\section*{Solution: hydrogen collection under a B$_4$C cap}

\textbf{Problem.} A model B$_4$C cap of thickness $b=10$~nm covers a mirror exposed to low-energy hydrogen ions. The ions hold the hydrogen concentration at the outer face, $x=0$, at an assumed $c_0=20$~nm$^{-3}$. The assumed diffusivity is $D=0.1$~nm$^2$/s, constant and without trapping in the cap. The cap is initially empty, and a perfect sink at $x=b$ keeps $c=0$ there. Blistering needs an assumed areal amount $Q_*=4$~nm$^{-2}$ of collected hydrogen atoms. Find the incubation time.

\subsection*{Wrong attempt (the answer is incorrect)}
The collected amount is taken from the long-time line,
\begin{equation}
Q(t)=\frac{Dc_0}{b}\left(t-\frac{b^2}{6D}\right),
\label{line}
\end{equation}
and setting $Q=Q_*$ gives
\begin{equation}
t_{\mathrm w}=\frac{b^2}{6D}+\frac{Q_*b}{Dc_0}=187\ \mathrm{s}\qquad\text{(wrong)}.
\end{equation}

\subsection*{Symptom}
For $Q_*=0$ the same formula gives $b^2/(6D)=167$~s, although an amount of zero is already present at $t=0$. For $0<t<b^2/(6D)$ the line even gives a negative amount, while a perfect sink releases nothing.

\subsection*{Faulty line}
The fault is the use of equation~(\ref{line}) at the threshold: it omits the decaying part of $Q(t)$.

\subsection*{Mended derivation}
Let $u=x/b$, $\tau=Dt/b^2$ and $q=Q/(bc_0)$. The diffusion equation is $\partial_\tau c=\partial_u^2c$. Subtracting the steady profile $c_0(1-u)$ and expanding the remainder in sines gives
\begin{equation}
\frac{c}{c_0}=1-u-\sum_{n=1}^{\infty}\frac{2}{n\pi}\sin(n\pi u)\,e^{-n^2\pi^2\tau}.
\end{equation}
The flux into the sink, in units of $Dc_0/b$, is
\begin{equation}
j(\tau)=-\frac{1}{c_0}\left.\frac{\partial c}{\partial u}\right|_{u=1}
=1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\pi^2\tau}.
\end{equation}
Poisson summation turns this into
\begin{equation}
j(\tau)=\frac{2}{\sqrt{\pi\tau}}\sum_{m=0}^{\infty}e^{-(2m+1)^2/(4\tau)}>0,
\end{equation}
so $q$ increases strictly and reaches each threshold once. Integrating the first series for $j$ from $q(0)=0$, with $\sum_{n\ge1}(-1)^n/n^2=-\pi^2/12$, gives
\begin{equation}
q(\tau)=\tau-\frac16+r(\tau),\qquad
r(\tau)=\frac{2}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}e^{-n^2\pi^2\tau}.
\label{full}
\end{equation}
The terms of $r$ alternate in sign and shrink in magnitude, and the first is positive, so $r>0$. The true time is therefore shorter than the line's time. Equation~(\ref{line}) follows when $r$ is dropped, which requires $r\ll q$ at the threshold.

Here $q_*=Q_*/(bc_0)=0.0200$. At $t_{\mathrm w}$ the omitted term is $r=0.0321$, larger than $q_*$ itself, so the full equation is needed. Solving $q(\tau_*)=q_*$ numerically gives $\tau_*=0.132$ and
\begin{equation}
t_*=\frac{b^2\tau_*}{D}=132\ \mathrm{s}.
\end{equation}
The threshold is reached before $b^2/(6D)$, while the line is still negative.

How does the omitted term shift the time at which the collected amount reaches the blistering threshold? The plot shows $Q(t)$ from the full result and from the long-time line, for $b=10$~nm, $c_0=20$~nm$^{-3}$ and $D=0.1$~nm$^2$/s. The full curve stays above the line and crosses $Q_*$ at $t_*$, well before the line does at $t_{\mathrm w}$; the two draw together only at later times.

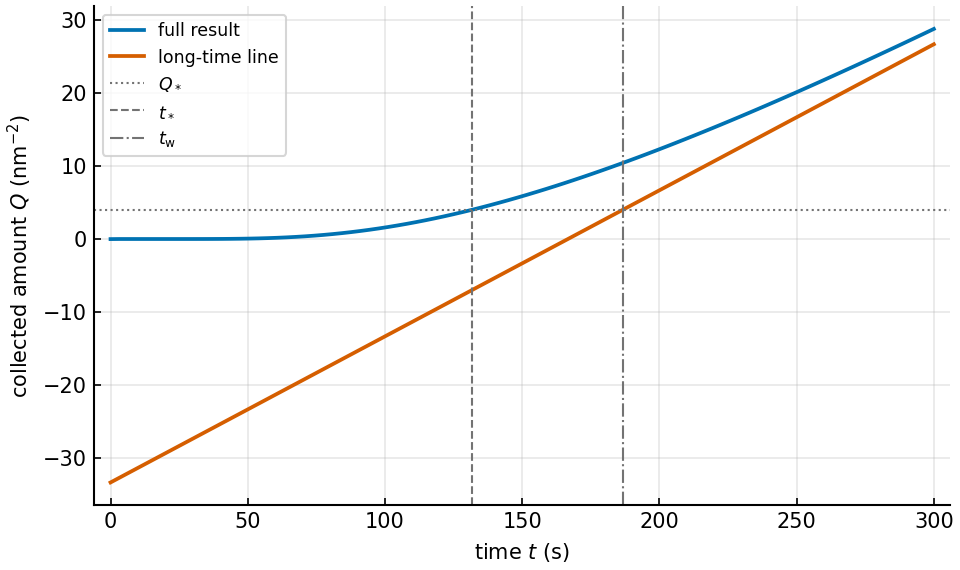

\subsection*{Size of the error}
The wrong answer is late by $t_{\mathrm w}-t_*=54.9$~s, which is 41.7\,\% of the correct time. By $t_{\mathrm w}$ the sink has collected $(q_*+r)/q_*=2.60$ times the blistering amount. These values belong to the model cap with its assumed parameters.